## Statement

A wafer of bending stiffness $D$ is pressed against a pad by a uniform pressure $p_0$ on its back. In the free state its front surface carries the height wave $h(x)=a\cos qx$, counted positive toward the pad, with amplitude $a>0$ and wavenumber $q=2\pi/\lambda$. The pad answers a local compression $u$ with the pressure $p=ku$. The contact pressure is then

$$p(x)=p_0+\delta p\,\cos qx,\qquad \boxed{\;\delta p=a\,\frac{k\,D q^4}{k+Dq^4}\;}$$

The pressure is highest where the front surface protrudes. The two limits are

$$\delta p\to aDq^4\quad(Dq^4\ll k),\qquad \delta p\to ka\quad(Dq^4\gg k).$$

Wafer bending absorbs long waves, while short waves meet the full pad stiffness. The crossover lies at the wavelength

$$\lambda_c=2\pi\left(\frac{D}{k}\right)^{1/4},\qquad \delta p(\lambda_c)=\frac{ka}{2}.$$

For a (001) silicon wafer of thickness $t$ with the wave running along [100],

$$D=\frac{Bt^3}{12},\qquad B=C_{11}-\frac{C_{12}^2}{C_{11}}.$$

## Premises and conventions

1. The $x$ axis lies in the wafer plane along the wave. The $z$ axis points toward the pad and starts at the wafer's mid-plane. Nothing depends on $y$, and the wafer is treated as unbounded in $x$ and $y$.
2. The deflection $w(x)$ is the displacement of the wafer toward the pad, measured from its free shape. It may contain a rigid shift.
3. The wafer is a linear elastic Kirchhoff plate: normals to the mid-plane stay straight and normal, and $\sigma_{zz}$ is neglected in the bending stress law.
4. The pad is a Winkler foundation: the pressure at a point depends on the compression at that point alone. The stiffness $k$ has the unit of pressure per length.
5. Contact is complete, quasi-static and free of shear traction, and there is no in-plane force on the wafer.
6. Slopes are small, and terms of second order in $a$ are dropped. The thickness in $D$ is therefore the mean thickness, because a thickness variation of order $a$ multiplies a curvature $w''$ that is itself of order $a$.

The height $h$ may come from a thickness variation or from a curved free shape. Both enter in the same way, since the back pressure is uniform and the pad meets the front surface.

## Proof

### Step 1: bending stiffness

Premise 3 gives the in-plane displacement $-zw'$ and hence the strain $\varepsilon_{xx}=-zw''$. Independence of $y$ gives $\varepsilon_{yy}=0$. With the cubic axes along $x$, $y$ and $z$, the condition $\sigma_{zz}=0$ reads

$$C_{12}\varepsilon_{xx}+C_{11}\varepsilon_{zz}=0
\quad\Rightarrow\quad
\varepsilon_{zz}=-\frac{C_{12}}{C_{11}}\varepsilon_{xx}.$$

Inserting this into the stress along the wave gives

$$\sigma_{xx}=C_{11}\varepsilon_{xx}+C_{12}\varepsilon_{zz}
=\left(C_{11}-\frac{C_{12}^2}{C_{11}}\right)\varepsilon_{xx}=-Bzw''.$$

The bending moment per unit width is

$$M=\int_{-t/2}^{t/2}z\,\sigma_{xx}\,dz=-Bw''\int_{-t/2}^{t/2}z^2\,dz=-\frac{Bt^3}{12}\,w''=-Dw''.$$

### Step 2: equilibrium of the wafer

Let $Q=\int\sigma_{xz}\,dz$ be the shear force per unit width. The local balance along $x$ is $\partial_x\sigma_{xx}+\partial_z\sigma_{xz}=0$. Multiplying it by $z$ and integrating over the thickness gives $M'=Q$, because $\sigma_{xz}$ vanishes on both faces.

The balance along $z$ is $\partial_x\sigma_{xz}+\partial_z\sigma_{zz}=0$. The normal stress is $-p$ on the pad side and $-p_0$ on the back, so integration over the thickness gives $Q'-p+p_0=0$. Together,

$$M''=p-p_0\quad\Rightarrow\quad Dw''''=p_0-p.$$

### Step 3: coupling to the pad

The front surface moves toward the pad by $w$ and protrudes by $h$. The local compression is therefore $w+h$ plus a constant. Since $w$ may contain a rigid shift, the constant can be set to $p_0/k$:

$$p=k\left(\frac{p_0}{k}+w+h\right)=p_0+k(w+h).$$

Substitution into the plate equation removes $p_0$:

$$Dw''''+kw=-ka\cos qx.$$

### Step 4: the bounded solution

The trial form $w=W\cos qx$ has $w''''=q^4w$, so

$$(Dq^4+k)W=-ka\quad\Rightarrow\quad W=-\frac{ka}{k+Dq^4}.$$

This is the one bounded solution. Any other solution differs from it by a solution of $Dw''''+kw=0$, which is a sum of exponentials $e^{rx}$ with $r^4=-k/D$. The four roots are

$$r=\frac{\pm1\pm i}{\sqrt2}\left(\frac{k}{D}\right)^{1/4}.$$

Two have positive real parts and grow without bound as $x\to\infty$; the other two do so as $x\to-\infty$. Boundedness on the whole line therefore sets all four coefficients to zero.

### Step 5: pressure amplitude

The pressure of Step 3 now follows:

$$p-p_0=k(W+a)\cos qx
=ka\left(1-\frac{k}{k+Dq^4}\right)\cos qx
=a\,\frac{kDq^4}{k+Dq^4}\cos qx.$$

This proves the boxed result. Setting $Dq^4=k$ gives $\delta p=ka/2$ and the stated $\lambda_c$. ∎

## Consequences

**Springs in series.** The reciprocal of the result is

$$\frac{a}{\delta p}=\frac1k+\frac1{Dq^4}.$$

The height $a$ is shared between pad compression, $\delta p/k$, and wafer deflection, $\delta p/(Dq^4)$.

**Monotonic response.** At fixed $a$,

$$\frac{d\,\delta p}{dq}=\frac{4ak^2Dq^3}{(k+Dq^4)^2}>0,$$

so shorter waves give larger pressure amplitudes, bounded above by $ka$.

**Contact condition.** The lowest pressure is $p_0-\delta p$. Complete contact without tension requires $\delta p\le p_0$.

**Removal rate.** Let removal follow Preston's law, with rate $Kpv$ and uniform coefficient $K$ and speed $v$. The amplitude of the rate relative to its mean is then $\delta p/p_0$.

## Numerical illustration

A single-side polished (001) silicon wafer of thickness 775 µm carries a front-surface wave of amplitude 50 nm and wavelength 5 mm along [100]. The back pressure is 20 kPa. The pad stiffness is an assumed model parameter, $k=$ 50 Pa/nm. The elastic constants are $C_{11}=$ 165.64 GPa and $C_{12}=$ 63.94 GPa (compiled values, Oses 2018).

| Quantity | Value |
|---|---|
| Bending modulus $B$ | 141 GPa |
| Bending stiffness $D$ | 5.47 N m |
| Wavenumber $q$ | 1.26 mm⁻¹ |
| Wafer stiffness $Dq^4$ | 13.6 kPa/nm |
| Crossover wavelength $\lambda_c$ | 20.3 mm |
| Wafer deflection amplitude $\lvert W\rvert$ | 0.183 nm |
| Upper bound $ka$ | 2.50 kPa |
| Pressure amplitude $\delta p$ | 2.49 kPa |
| Relative amplitude $\delta p/p_0$ | 12.5 % |

The wavelength lies below $\lambda_c$, so the wave is on the pad-controlled side of the crossover. The condition $\delta p<p_0$ is met, and contact is complete in the model.

Step 5 gives the pressure amplitude $\delta p$, plotted here against the wavelength $\lambda$ together with its two limits, for fixed $t=$ 775 µm, $a=$ 50 nm and $k=$ 50 Pa/nm. Well below $\lambda_c$ the full result levels off at $ka$, and well above $\lambda_c$ it joins the steep fall of $aDq^4$.

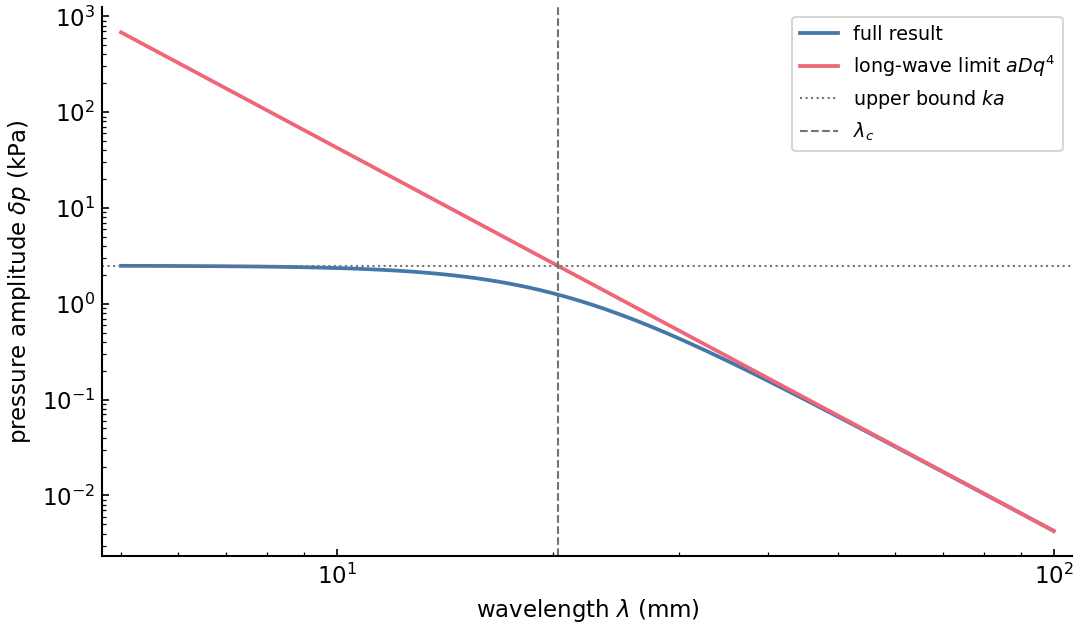

The product $qt$ equals 0.974, so the wave is not long compared with the thickness in the sense $qt\ll1$. The sensitivity to the Kirchhoff premise follows from Steps 3 to 5, in which the wafer enters through its stiffness $S=Dq^4$ alone. For any other linear plate law with stiffness $S$, the same algebra gives $\delta p=akS/(k+S)$. Halving $S$ lowers $\delta p$ by 0.36 % here. For the assumed pad stiffness, the pressure amplitude of the model is $\delta p=$ 2.49 kPa.